Nucleation-limited switching with Lorentzian logarithmic times

THE PASSAGE
A ferroelectric film is fully poled one way. From t = 0 a constant field of the opposite sign acts on it. Independent regions switch abruptly, at times whose log10 values follow a Lorentzian with centre log10 t₁ and half-width w. The expected switched fraction is then

p(t) = 1/2 + (1/π) arctan[log10(t/t₁)/w],

and its greatest slope against log10 t is 1/(πw) per decade.

COMMENTS IN THE MARGIN

[1] Beside "regions switch abruptly"
Take N regions of equal area and equal polarisation change. Region i waits a time τᵢ for its nucleus, then reverses completely in zero time and stays reversed. Its state is a step:

Sᵢ(t) = 0 for t < τᵢ, Sᵢ(t) = 1 for t ≥ τᵢ.

The switched fraction is the average f(t) = (1/N) Σ Sᵢ(t). Since Sᵢ takes the values 0 and 1, its expected value is the probability that it equals 1, which is the probability that τᵢ ≤ t. All τᵢ share one distribution, so the expected value of f is

p(t) = Prob(τ ≤ t).

The switching curve is therefore the cumulative distribution of the waiting times. The expected polarisation change at time t is p(t) times the change at full switching, because every region contributes equally.

[2] Beside "independent"
Comment 1 used a common distribution but not independence, because the expected value of a sum is the sum of the expected values. Independence governs the scatter about p. From Sᵢ² = Sᵢ, the variance of one Sᵢ is p − p² = p(1 − p). For independent regions the covariances vanish, so

Var f = (1/N²) · N p(1 − p) = p(1 − p)/N ≤ 1/(4N).

By Chebyshev's inequality, f differs from p by ε or more with probability at most 1/(4Nε²). At fixed ε this tends to zero as N grows, so the curve of a single film approaches p(t).

[3] Beside "log10 values follow a Lorentzian"
A logarithm needs a pure number, so measure each waiting time against t₁:

x = log10(τ/t₁).

The centre is now x = 0 whatever the unit of time. The density of x is

L(x) = (1/π) w/(x² + w²), w > 0.

Here L(0) = 1/(πw) and L(±w) = 1/(2πw), half the peak value. Thus w is the half-width at half-maximum, counted in decades, and L is a probability per decade, not per second.

[4] Beside the formula for p(t)
Write X = log10(t/t₁). The logarithm increases with its argument, so τ ≤ t means the same as x ≤ X. Hence

p = ∫ L(x) dx, from x = −∞ to x = X.

The lower limit is −∞ because τ → 0⁺ sends x there. Substitute x = wu, dx = w du:

p = (1/π) ∫ du/(1 + u²), from u = −∞ to u = X/w
  = (1/π) [arctan(X/w) − (−π/2)]
  = 1/2 + (1/π) arctan(X/w).

The arctangent is the branch with values between −π/2 and π/2. The term 1/2 is the contribution of the lower limit. Two limits check the result: X → −∞ gives p → 0, so nothing has switched at the start, and X → +∞ gives p → 1, which also proves that L is normalised.

[5] Beside "greatest slope"
Differentiating the integral with respect to its upper limit gives back the density:

dp/dX = L(X) = (1/π) w/(X² + w²).

The denominator is smallest at X = 0, so the greatest slope is 1/(πw), reached at t = t₁.

[6] Beside "per decade"
This is the slope of a tangent, not the fraction that switches during one decade. Over the decade centred on t₁, from X = −1/2 to X = +1/2, the change is

Δp = (2/π) arctan[1/(2w)].

Since arctan y < y for y > 0, this is less than 1/(πw). A slope above 1 per decade therefore does not conflict with p ≤ 1. Against the natural logarithm the greatest slope is 1/(πw ln 10), because one decade is ln 10 natural units.

[7] Beside "against log10 t"
The axis matters. From X = ln(t/t₁)/ln 10 follows dX/dt = 1/(t ln 10), so

dp/dt = L(X)/(t ln 10) = w 10^(−X) / [π t₁ ln 10 (X² + w²)].

As t → 0⁺, X → −∞, and the exponential 10^(−X) outgrows X². The slope against linear time is thus unbounded near t = 0, although p itself tends to zero there. The maximum at t₁ belongs to the logarithmic axis.

[8] Beside "centre"
Setting X = 0 gives p(t₁) = 1/2, so t₁ is the median switching time. It is not a mean. The positive half of the mean of x, cut off at x = Y, is

∫ x L(x) dx, from 0 to Y, = (w/2π) ln(1 + Y²/w²),

which grows without bound with Y. The negative half diverges in the same way, so the mean of log10 τ does not exist. The mean of τ itself is infinite, because its integrand t₁ 10^x L(x) grows without bound as x → ∞.

Quantiles do exist. Solving p = q for 0 < q < 1 gives

t_q = t₁ · 10^(w tan[π(q − 1/2)]).

For q = 1/4 and q = 3/4 the tangent is −1 and +1. The middle half of the regions therefore switches between t₁ 10^(−w) and t₁ 10^(w), a span of 2w decades. Reading these two times off a switching curve gives w directly.

[9] Beside the approach to full switching
For X > 0, the identity arctan y + arctan(1/y) = π/2 turns the result into

1 − p = (1/π) arctan(w/X) < w/(πX).

Since arctan(y)/y → 1 as y → 0, the product X(1 − p) tends to w/π as X → ∞. The unswitched remainder therefore falls asymptotically as the inverse of X, the number of decades past t₁.

[10] Worked case: a model La-doped HfO₂ film before and after wake-up
The same constant field is applied in both states, each starting fully poled. In each state p counts the regions that are switchable in that state. The parameters are assumed, so the results belong to the model:

Before wake-up: assumed t₁ = t_b = 200 ns, assumed w = w_b = 0.8.
After wake-up: assumed t₁ = t_a = 50 ns, assumed w = w_a = 0.3.

Let the pulse last 100 ns. Before wake-up,
X = log10(100/200) = −0.301,
p = 1/2 + (1/π) arctan(−0.301/0.8) = 0.385.

After wake-up,
X = log10(100/50) = 0.301,
p = 1/2 + (1/π) arctan(0.301/0.3) = 0.751.

The greatest slopes 1/(πw) are 0.398 per decade before and 1.06 per decade after. The second exceeds 1, yet by comment 6 the fraction switched in the central decade is 0.656.

For q = 9/10, the quantile formula of comment 8 gives 5.80 × 10⁴ ns before wake-up and 419 ns after it. The ratio of these times is 138, while the ratio of the medians is 4. The difference comes from the widths.

The two curves cross where their arctangents have equal arguments. With X_a = log10(t/t_a) and D = log10(t_b/t_a), this requires

(X_a − D)/w_b = X_a/w_a, hence X_a = −D w_a/(w_b − w_a).

The crossing lies at t = 21.8 ns, where both fractions equal 0.221. Because w_b > w_a, the state before wake-up has the larger switched fraction for shorter pulses, despite its later median, and the state after wake-up has the larger fraction for longer ones.

The curve after wake-up starts below the other, crosses it at the marked time and then approaches full switching sooner. Both show p against the pulse length t on a logarithmic axis, with t_b = 200 ns and w_b = 0.8 before wake-up, and t_a = 50 ns and w_a = 0.3 after it.

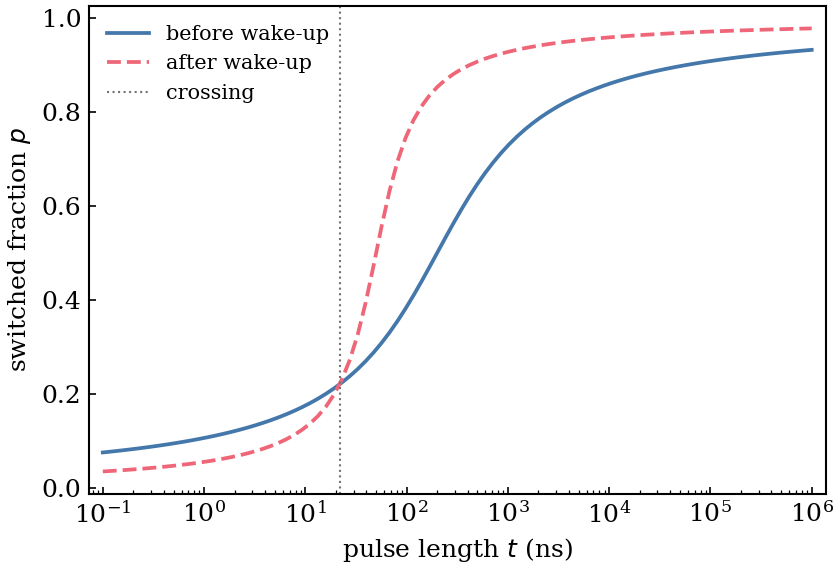

